# Functional tool matching: the maximum-likelihood error variance converges to half its true value

## Premises and conventions

Two probers, A and B, each read $N\ge 3$ resistor sites once. Site $i$ has an unknown fixed true value $\xi_i$ on the scale of prober A. The readings are

$$x_i=\xi_i+\delta_i,\qquad y_i=\alpha+\beta\xi_i+\varepsilon_i,\qquad i=1,\dots,N .$$

1. All errors are independent and normal with mean zero, $\operatorname{Var}\delta_i=\sigma^2>0$ and $\operatorname{Var}\varepsilon_i=\lambda\sigma^2$.
2. The ratio $\lambda>0$ is known. The unknowns are $\alpha,\beta,\sigma^2$ and all the $\xi_i$.
3. The slope satisfies $\beta\neq0$.
4. As $N$ grows, $\frac1N\sum_i(\xi_i-\bar\xi)^2\to\tau^2$ with $0<\tau^2<\infty$.

A bar denotes a mean over sites. Second moments have divisor $N$, for example $s_{xy}=\frac1N\sum_i(x_i-\bar x)(y_i-\bar y)$. Limits are limits in probability.

**To show:** the joint maximum-likelihood slope $\hat\beta$ (the Deming slope) converges to $\beta$, the joint maximum-likelihood variance $\hat\sigma^2$ converges to $\sigma^2/2$, and multiplication by $N/(N-2)$ leaves that limit unchanged.

## Step 1: Maximize over the true values

Write $a,b,v$ for trial values of $\alpha,\beta,\sigma^2$. There are $2N$ normal readings, so apart from a constant the log-likelihood is

$$\ell=-N\ln v-\frac1{2v}\sum_i\left[(x_i-\xi_i)^2+\frac{(y_i-a-b\xi_i)^2}{\lambda}\right].$$

The coefficient of $\ln v$ is $-N$ because each of the $2N$ densities contributes $-\frac12\ln v$. Completing the square in $\xi_i$ turns the bracket into

$$\frac{(y_i-a-bx_i)^2}{\lambda+b^2}+\frac{\lambda+b^2}{\lambda}\,(\xi_i-\hat\xi_i)^2,\qquad \hat\xi_i=\frac{\lambda x_i+b(y_i-a)}{\lambda+b^2}.$$

The second term is nonnegative and vanishes at $\xi_i=\hat\xi_i$. The maximum over all true values is therefore

$$\ell=-N\ln v-\frac{S(a,b)}{2v},\qquad S(a,b)=\sum_i\frac{(y_i-a-bx_i)^2}{\lambda+b^2}.$$

## Step 2: Maximize over the line

For every $v$, the best line minimizes $S$. At fixed $b$, the sum of squares is smallest when the residuals have mean zero, so $a=\bar y-b\bar x$. Then $S=NQ(b)$ with

$$Q(b)=\frac{s_{yy}-2bs_{xy}+b^2s_{xx}}{\lambda+b^2}.$$

Differentiation gives

$$Q'(b)=\frac{2\left[s_{xy}b^2+(\lambda s_{xx}-s_{yy})b-\lambda s_{xy}\right]}{(\lambda+b^2)^2}.$$

The errors have continuous distributions, so $s_{xy}\ne0$ with probability one. The two roots of the bracket have product $-\lambda$ and hence opposite signs.

Take $s_{xy}>0$. Then $Q$ rises up to the negative root, falls between the roots and rises beyond the positive root. Since $Q\to s_{xx}$ at both ends, $Q$ exceeds $s_{xx}$ at the negative root and lies below $s_{xx}$ at the positive root. The positive root is the global minimum. For $s_{xy}<0$, changing the signs of $y$ and $b$ gives the same argument. In both cases the minimizing root has the sign of $s_{xy}$:

$$\hat\beta=\frac{s_{yy}-\lambda s_{xx}+\sqrt{(s_{yy}-\lambda s_{xx})^2+4\lambda s_{xy}^2}}{2s_{xy}}.$$

At a stationary point, $Q$ equals the ratio of the derivatives of its numerator and denominator. This gives

$$Q(\hat\beta)=\frac{2\hat\beta s_{xx}-2s_{xy}}{2\hat\beta}=s_{xx}-\frac{s_{xy}}{\hat\beta}.$$

## Step 3: Maximize over the variance

Let $\hat S=NQ(\hat\beta)$. It is positive with probability one, because three or more points with these continuous errors are collinear with probability zero. The derivative

$$\frac{\partial\ell}{\partial v}=-\frac Nv+\frac{\hat S}{2v^2}$$

is positive for $v<\hat S/(2N)$ and negative for $v>\hat S/(2N)$. Hence

$$\boxed{\hat\sigma^2=\frac{\hat S}{2N}=\frac{Q(\hat\beta)}2}$$

## Step 4: Limits of the moments

Inserting the model into the moments gives

$$\begin{aligned}
s_{xx}&=s_{\xi\xi}+2s_{\xi\delta}+s_{\delta\delta},\\
s_{xy}&=\beta s_{\xi\xi}+s_{\xi\varepsilon}+\beta s_{\xi\delta}+s_{\delta\varepsilon},\\
s_{yy}&=\beta^2s_{\xi\xi}+2\beta s_{\xi\varepsilon}+s_{\varepsilon\varepsilon}.
\end{aligned}$$

The true values are fixed, so $s_{\xi\delta}=\frac1N\sum_i(\xi_i-\bar\xi)\delta_i$ has mean zero and variance $\sigma^2s_{\xi\xi}/N$. This variance tends to zero, and Chebyshev's inequality gives $s_{\xi\delta}\to0$. The same argument, with variance $\lambda\sigma^2s_{\xi\xi}/N$, gives $s_{\xi\varepsilon}\to0$. The law of large numbers gives $s_{\delta\delta}\to\sigma^2$, $s_{\varepsilon\varepsilon}\to\lambda\sigma^2$ and $s_{\delta\varepsilon}\to0$. Therefore

$$s_{xx}\to\tau^2+\sigma^2,\qquad s_{xy}\to\beta\tau^2,\qquad s_{yy}\to\beta^2\tau^2+\lambda\sigma^2.$$

## Step 5: The slope is consistent

In the limit, $s_{yy}-\lambda s_{xx}\to(\beta^2-\lambda)\tau^2$. The expression under the root tends to

$$\tau^4\left[(\beta^2-\lambda)^2+4\lambda\beta^2\right]=\tau^4(\beta^2+\lambda)^2.$$

Since $\beta\tau^2\ne0$, the slope formula is continuous at the limiting moments, and

$$\hat\beta\to\frac{(\beta^2-\lambda)\tau^2+(\beta^2+\lambda)\tau^2}{2\beta\tau^2}=\beta.$$

## Step 6: The variance is not consistent

The limits of the moments and of the slope give

$$Q(\hat\beta)=s_{xx}-\frac{s_{xy}}{\hat\beta}\to\tau^2+\sigma^2-\tau^2=\sigma^2.$$

By Step 3,

$$\boxed{\hat\sigma^2\to\frac{\sigma^2}2}$$

Since $N/(N-2)\to1$,

$$\frac N{N-2}\,\hat\sigma^2\to\frac{\sigma^2}2 .$$

This factor does not remove the inconsistency. There are $2N$ readings and $N+2$ fitted location parameters: $N$ true values, one intercept and one slope. Their difference is $2N-(N+2)=N-2$. Using it as the divisor of $\hat S$ gives

$$\tilde\sigma^2=\frac{\hat S}{N-2}=\frac{2N}{N-2}\,\hat\sigma^2\to\sigma^2,$$

which is a consistent estimator.

## Step 7: A bound at finite $N$

The fitted line minimizes $S$, so $\hat S\le S(\alpha,\beta)$. On the true line the residual is $\varepsilon_i-\beta\delta_i$, which is normal with mean zero and variance $(\lambda+\beta^2)\sigma^2$. Thus $S(\alpha,\beta)/\sigma^2$ is a sum of $N$ independent squared standard normal variables. Each square has mean 1 and variance 2, so the sum has mean $N$ and variance $2N$. It follows that

$$\operatorname{E}\hat\sigma^2\le\frac{\operatorname{E}S(\alpha,\beta)}{2N}=\frac{\sigma^2}2 .$$

The rescaled estimate $N\hat\sigma^2/(N-2)=\hat S/[2(N-2)]$ can reach $\sigma^2$ only if $S(\alpha,\beta)/\sigma^2\ge2(N-2)$, which exceeds the mean $N$ by $N-4$. For $N>4$, Chebyshev's inequality gives

$$P\left(\frac N{N-2}\hat\sigma^2\ge\sigma^2\right)\le\frac{2N}{(N-4)^2}.$$

## Numerical illustration

Two probers each read 1000 resistor sites once. The known error-variance ratio is $\lambda$ = 1.44. The exercise supplies these made-up moments of the readings:

| Moment | Value (Ω²) |
|---|---:|
| $s_{xx}$ | 25.31 |
| $s_{xy}$ | 25.52 |
| $s_{yy}$ | 26.41 |

The slope formula gives $\hat\beta$ = 1.0194. The minimum is $Q(\hat\beta)=s_{xx}-s_{xy}/\hat\beta$ = 0.2748 Ω². The three variance estimates for prober A, with their square roots, are:

| Estimate | Variance (Ω²) | Standard deviation (Ω) |
|---|---:|---:|
| Maximum likelihood, $\hat\sigma^2=Q(\hat\beta)/2$ | 0.1374 | 0.3707 |
| Rescaled, $N\hat\sigma^2/(N-2)$ | 0.1377 | 0.3711 |
| Consistent, $2N\hat\sigma^2/(N-2)$ | 0.2754 | 0.5248 |

The consistent variance is twice the rescaled one. Under the stated premises, the probability that the rescaled estimate reaches the true variance at this $N$ is at most 0.00202. The error standard deviation to report for prober A is 0.525 Ω, and for prober B it is $\sqrt{\lambda}\,\tilde\sigma$ = 0.630 Ω.

The log-likelihood relative to its maximum, $\ell-\ell_{\max}$, is plotted against the trial variance $v$ for the moments above, with $N$ = 1000, $\lambda$ = 1.44, and the line and true values held at their maximum-likelihood estimates. The curve peaks at $\hat\sigma^2$ = 0.1374 Ω², about half the consistent estimate $\tilde\sigma^2$ = 0.2754 Ω², where the log-likelihood is lower by 194.

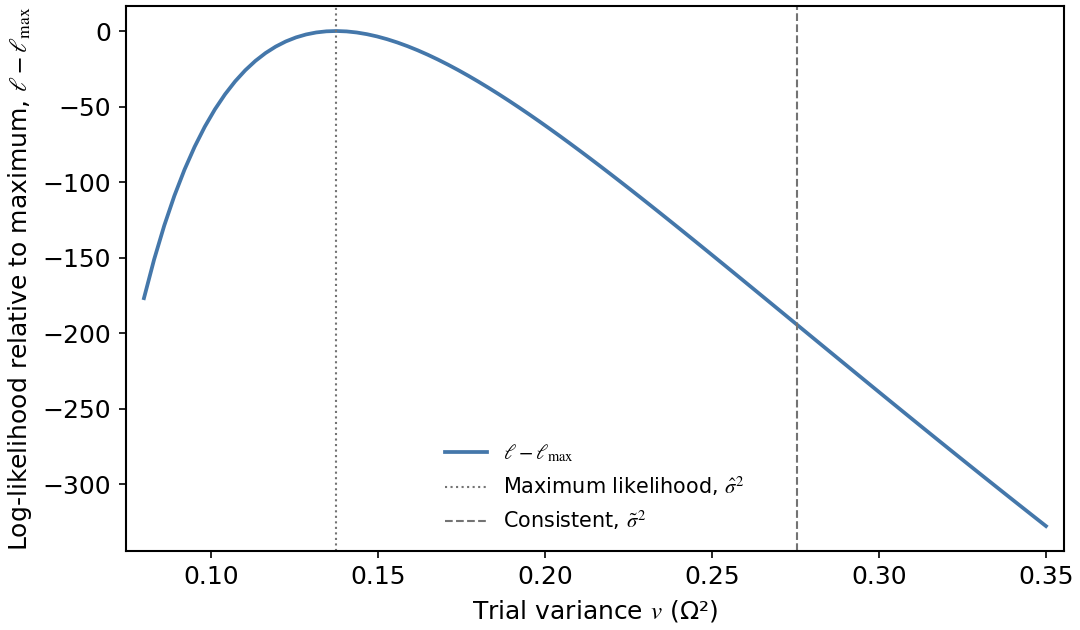

